# Compression by a drag stage with slip at both walls

A drag stage raises the pressure of a gas by pulling it along a groove with a moving wall. When the outlet is closed, the pressure builds up until the backflow that it drives cancels the dragged flow. We want the outlet pressure $p_2$ in this zero-flow state for a given inlet pressure $p_1$.

The first derivation below is **wrong**, and we will then find and mend its fault. At each **Predict**, write down an answer before reading on.

## 1. Premises and setting

The groove has depth $h$ and length $L\gg h$. The stator is the plane $y=0$. The rotor is the plane $y=h$ and moves along the groove, in the $+x$ direction, at speed $U$. We take the groove to be wide and leave out its side walls and any leakage.

The gas is ideal and Newtonian, with molecular mass $m$ and a viscosity $\mu$ that does not depend on pressure. The flow is steady, and gas, rotor and stator share one uniform temperature $T$. We use the thin-gap equation of motion, in which inertia is dropped and the pressure $p$ is uniform across the gap. With $G=dp/dx$ and a prime for $\partial/\partial y$, the velocity $u$ along the groove obeys

$$\mu u''=G. \tag{1}$$

Both walls reflect molecules diffusely. We use Maxwell's first-order slip condition with the slip length equal to the mean free path $\lambda$. The gas velocity relative to a wall is then $\lambda$ times the velocity gradient along the normal that points into the gas:

$$u(0)=\lambda u'(0),\qquad u(h)-U=-\lambda u'(h). \tag{2}$$

Our convention for the mean free path is $\lambda=(\mu/p)\sqrt{\pi k_BT/2m}$, where $k_B$ is Boltzmann's constant. The product $\lambda p$ is therefore constant along the groove. Define the slip pressure $p_s$, the Knudsen number $\mathrm{Kn}$ and the drag pressure $\Delta$ by

$$p_s=\frac{6\lambda p}{h}=\frac{6\mu}{h}\sqrt{\frac{\pi k_BT}{2m}},\qquad \mathrm{Kn}=\frac{\lambda}{h}=\frac{p_s}{6p},\qquad \Delta=\frac{6\mu UL}{h^2}. \tag{3}$$

First-order slip presupposes a small Knudsen number. We adopt $\mathrm{Kn}\le 1/10$ throughout the groove as a premise.

**The setting.** SF₆, of molecular mass 146 amu, fills a groove 1 mm deep and 25 mm long. The rotor moves at 40 m/s, and the inlet pressure is 40 Pa. The stator is heated to 400 K, and by the premise above the rotor and the gas have that temperature too. The viscosity is an assumed model parameter, 2 × 10⁻⁵ Pa s, so the numerical results are those of a model gas with the mass of SF₆.

Equation (3) gives $p_s$ = 22.7 Pa and $\Delta$ = 120 Pa. At the inlet the mean free path is 0.0946 mm and the Knudsen number is $\mathrm{Kn}_1$ = 0.0946.

## 2. A wrong attempt

**This attempt is wrong, and its result (A5) must not be used.** One of its numbered lines brings in the fault, and the later lines inherit it.

Equations (1) and (2) are linear, so we split the velocity into a drag part $u_C$, proportional to $U$, and a pressure-driven part, proportional to $G$. The drag part obeys $u_C''=0$ and both conditions (2).

> **Predict.** Does slip reduce the volume flow that the rotor drags along?

It does not. The straight line that meets both conditions, and its volume flow per unit width, are

$$u_C=U\,\frac{y+\lambda}{h+2\lambda},\qquad q_C=\int_0^h u_C\,dy=\frac{Uh}{2}. \tag{A1}$$

The gas lags behind the rotor by $U\lambda/(h+2\lambda)$ and slides over the stator at that same speed, so its mean velocity stays $U/2$.

The attempt now argues: "The slip at the rotor has been counted in $u_C$. What remains is the slip of the backflow along the heated stator." Marking its own quantities with a tilde, it sets

$$\mu\tilde u_P''=G,\qquad \tilde u_P(0)=\lambda\tilde u_P'(0),\qquad \tilde u_P(h)=0. \tag{A2}$$

The parabola that meets these conditions is

$$\tilde u_P=\frac{G}{2\mu}\left[y^2-\frac{h^2(y+\lambda)}{h+\lambda}\right]. \tag{A3}$$

Integration across the gap gives the flow per unit width:

$$\tilde q_P=-\frac{Gh^3}{12\mu}\,\tilde F,\qquad \tilde F=\frac{1+4\,\mathrm{Kn}}{1+\mathrm{Kn}}. \tag{A4}$$

The density is uniform across the gap, so zero mass flow means $q_C+\tilde q_P=0$, or $\tilde F\,dp/dx=6\mu U/h^2$. With $\mathrm{Kn}=p_s/6p$ the factor becomes $\tilde F=1+(p_s/2)/(p+p_s/6)$. Integrating from inlet to outlet yields

$$\tilde p_2-p_1+\frac{p_s}{2}\ln\frac{\tilde p_2+p_s/6}{p_1+p_s/6}=\Delta\qquad\textbf{(wrong)}. \tag{A5}$$

In our setting the root of (A5) is the wrong outlet pressure $\tilde p_2$ = 146.0 Pa.

## 3. The symptom

> **Predict.** Three checks are at hand: the units, the limit $\lambda\to0$, and reflection in the midplane of the gap. Which one exposes the attempt?

Every term of (A5) is a pressure, so the units pass. For $\lambda\to0$, (A5) becomes $\tilde p_2-p_1=\Delta$, which is the result of (1) with gas that sticks to both walls. This check passes too, because it removes the very terms that hold the fault.

Now stop the rotor and impose a pressure gradient from outside, so that the pressure-driven part is the whole flow. The two walls are at rest, equally diffuse and equally hot. With $U=0$, the reflection $y\to h-y$ leaves (1) unchanged and swaps the two conditions (2).

This problem has a single solution. The difference of two solutions would be a straight line obeying (2) with $U=0$, and such a line vanishes. The profile must therefore equal its own mirror image, and the gas must slide along both walls at the same speed. But (A3) gives

$$\tilde u_P(0)=-\frac{G}{2\mu}\,\frac{\lambda h^2}{h+\lambda},\qquad \tilde u_P(h)=0.$$

**The symptom is a lopsided backflow between two identical walls.** At the inlet of our stage, the attempt has the backflow sliding along the stator at 8.23 m/s and standing still on the rotor.

## 4. The faulty line

> **Predict.** Which line is at fault? Put the sum $u=u_C+\tilde u_P$ into the rotor condition in (2) and see what is left over.

Define the residual $R=u(h)-U+\lambda u'(h)$, which (2) requires to vanish. The drag part and the term $-U$ cancel, leaving

$$R=\tilde u_P(h)+\lambda\tilde u_P'(h)=\frac{G\lambda h}{2\mu}\,\frac{h+2\lambda}{h+\lambda}.$$

With the attempt's own zero-flow gradient, $G=6\mu U/(h^2\tilde F)$, this is

$$R=3U\,\mathrm{Kn}\,\frac{1+2\,\mathrm{Kn}}{1+4\,\mathrm{Kn}}.$$

At the inlet, $R$ = 9.79 m/s, or 24% of the rotor speed. The residual is of first order in $\mathrm{Kn}$, the order that the slip condition is meant to capture.

The faulty line is **(A2)**, in its last condition, $\tilde u_P(h)=0$. It gives the pressure-driven flow slip at one wall and denies it at the other. The slip at the rotor is proportional to the total velocity gradient there. The drag part accounts for the slip caused by its own gradient, and the pressure-driven part adds a further gradient that needs its own slip.

The heater does not justify the distinction either. Under our premises it sets the common temperature, and hence one value of $\lambda$ for both walls at each $x$.

## 5. The mended derivation

Line (A1) stands. Subtracting the conditions obeyed by $u_C$ from (1) and (2) leaves

$$\mu u_P''=G,\qquad u_P(0)=\lambda u_P'(0),\qquad u_P(h)=-\lambda u_P'(h). \tag{4}$$

> **Predict.** The curvature is fixed by $G$, and the profile must be symmetric. What freedom does that leave for slip to change the parabola?

It leaves a uniform shift. To find it, write $u_P=(G/2\mu)(y^2+Ay+B)$. The stator condition gives $B=\lambda A$. The rotor condition gives

$$h^2+Ah+B=-\lambda(2h+A),$$

so that $A(h+2\lambda)=-h(h+2\lambda)$. Hence $A=-h$ and $B=-\lambda h$:

$$u_P=-\frac{G}{2\mu}\left[y(h-y)+\lambda h\right]. \tag{5}$$

This profile is unchanged by $y\to h-y$, so the symptom has gone. The first term in the bracket integrates to $h^3/6$ and the second to $\lambda h^2$, which gives

$$q_P=-\frac{Gh^3}{12\mu}\,F,\qquad F=1+6\,\mathrm{Kn}=1+\frac{p_s}{p}. \tag{6}$$

> **Predict.** Set $q_C+q_P=0$. What function of pressure does the term $p_s/p$ produce on integration?

It produces a logarithm. The zero-flow condition is

$$\left(1+\frac{p_s}{p}\right)\frac{dp}{dx}=\frac{6\mu U}{h^2}. \tag{7}$$

Since $p_s$ is constant at fixed temperature, integration from $x=0$ to $x=L$ gives the **slip-flow compression law**:

$$\boxed{\,p_2-p_1+p_s\ln\frac{p_2}{p_1}=\frac{6\mu UL}{h^2}=\Delta\,} \tag{8}$$

The left side rises steadily with $p_2$ and vanishes at $p_2=p_1$, so there is one root, and it lies above $p_1$. Divide by $p_s$ and exponentiate. In terms of the principal branch of the Lambert function, defined by $W(z)e^{W(z)}=z$, the root is

$$p_2=p_s\,W\!\left(\frac{p_1}{p_s}\,e^{(p_1+\Delta)/p_s}\right). \tag{9}$$

In our setting, $p_2$ = 132.8 Pa. By (7) the pressure rises along the groove, so $\mathrm{Kn}$ is largest at the inlet, where it is below $1/10$. The premise on the Knudsen number holds throughout. At the inlet the backflow now slides along each wall at 7.24 m/s.

## 6. The two limits of the law

> **Predict.** Does the stage add a fixed pressure, or multiply the pressure by a fixed factor?

Law (8) joins the two behaviours. Its logarithmic term is the part of the no-slip rise $\Delta$ that is lost to slip. This loss is positive, so $p_2-p_1<\Delta$. Using $\ln z<z-1$ for $z>1$, we get

$$0<p_s\ln\frac{p_2}{p_1}<6\,\mathrm{Kn}_1\,(p_2-p_1)<6\,\mathrm{Kn}_1\,\Delta. \tag{10}$$

At high inlet pressure, $\mathrm{Kn}_1\to0$ and the loss vanishes. The stage then adds the **fixed pressure rise** $\Delta$.

For the other limit, rearrange (8) and use (3):

$$\frac{p_2}{p_1}=e^{\Delta/p_s}\,e^{-(p_2-p_1)/p_s},\qquad \frac{\Delta}{p_s}=\frac{UL}{h}\sqrt{\frac{2m}{\pi k_BT}}. \tag{11}$$

When $p_2\ll p_s$, the second exponential is close to 1 and the formula gives a **nearly exponential compression** with length. The viscosity has cancelled from the exponent, and heating lowers the exponent as $T^{-1/2}$.

However, $p\ll p_s$ means $\mathrm{Kn}\gg1/6$, so this limit of the formula lies outside our premise. For $\mathrm{Kn}_1\le1/10$, (10) shows that the logarithmic term is less than $3/5$ of the linear one.

## 7. The size of the error

> **Predict.** Does the wrong law put the outlet pressure too high or too low? What share of the loss to slip does it capture?

Subtract the factor in (A4) from the one in (6):

$$F-\tilde F=3\,\mathrm{Kn}\,\frac{1+2\,\mathrm{Kn}}{1+\mathrm{Kn}}>0. \tag{12}$$

Each law says that the integral of its factor over pressure, starting from $p_1$, equals $\Delta$. The smaller factor needs the longer interval, so $\tilde p_2>p_1$ lies above the true root: $\tilde p_2>p_2$. The attempt lets too little gas flow back and overrates the stage.

To first order, $\tilde F=1+3\,\mathrm{Kn}$, against $F=1+6\,\mathrm{Kn}$. Dropping the slip at one wall thus drops half of the first-order slip term. In our setting the loss to slip is 27.2 Pa, and the attempt finds 14.0 Pa, about half of it.

The wrong curve runs about halfway between the mended one and the no-slip rise $\Delta$ = 120 Pa across the whole plot, which shows the rises $\tilde p_2-p_1$ and $p_2-p_1$ against inlet pressure for our groove and gas at $U$ = 40 m/s and $T$ = 400 K. The distance of each curve below $\Delta$ is the loss to slip according to that law. Both losses are largest at the left edge, our setting of $p_1$ = 40 Pa, and fade as the inlet pressure grows and $\mathrm{Kn}_1$ falls, which is why the check $\lambda\to0$ could not expose the fault.

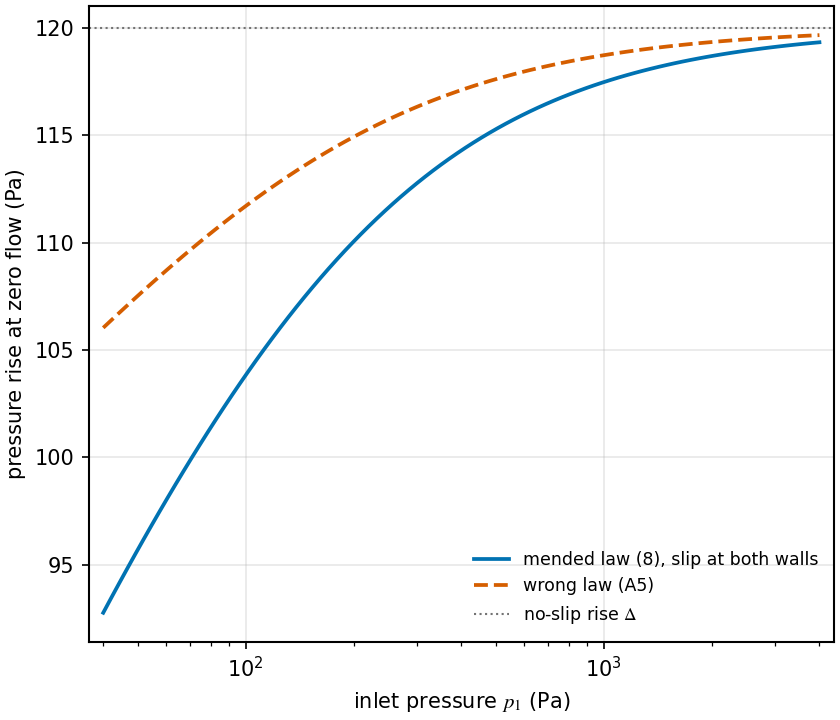

The table compares the two laws for our inlet pressure and for two higher ones. Its last column is the error relative to the true rise, $(\tilde p_2-p_2)/(p_2-p_1)$.

| $p_1$ (Pa) | $\mathrm{Kn}_1$ | $p_2$ from (8) (Pa) | Wrong $\tilde p_2$ from (A5) (Pa) | Excess (Pa) | Error in the rise (%) |
|---|---|---|---|---|---|
| 40 | 0.0946 | 132.8 | 146.0 | 13.3 | 14.3 |
| 100 | 0.0378 | 203.8 | 211.7 | 7.9 | 7.6 |
| 400 | 0.00946 | 514.3 | 517.1 | 2.8 | 2.5 |

The error shrinks from row to row as the Knudsen number falls. In the first row, the attempt claims a compression ratio of 3.65 where the mended law gives 3.32, an overestimate of 10.0%.

> **Predict.** You size the groove with (A5) so as to reach 132.8 Pa from 40 Pa. Does it come out too long or too short?

It comes out too short. By (12), the left side of (A5) is smaller than that of (8) for the same two pressures, and the length is that left side times $h^2/(6\mu U)$. The wrong law asks for 22.0 mm instead of 25 mm, a shortfall of 11.9%. By (8), the shortened groove reaches 120.6 Pa and misses its target by 12.1 Pa.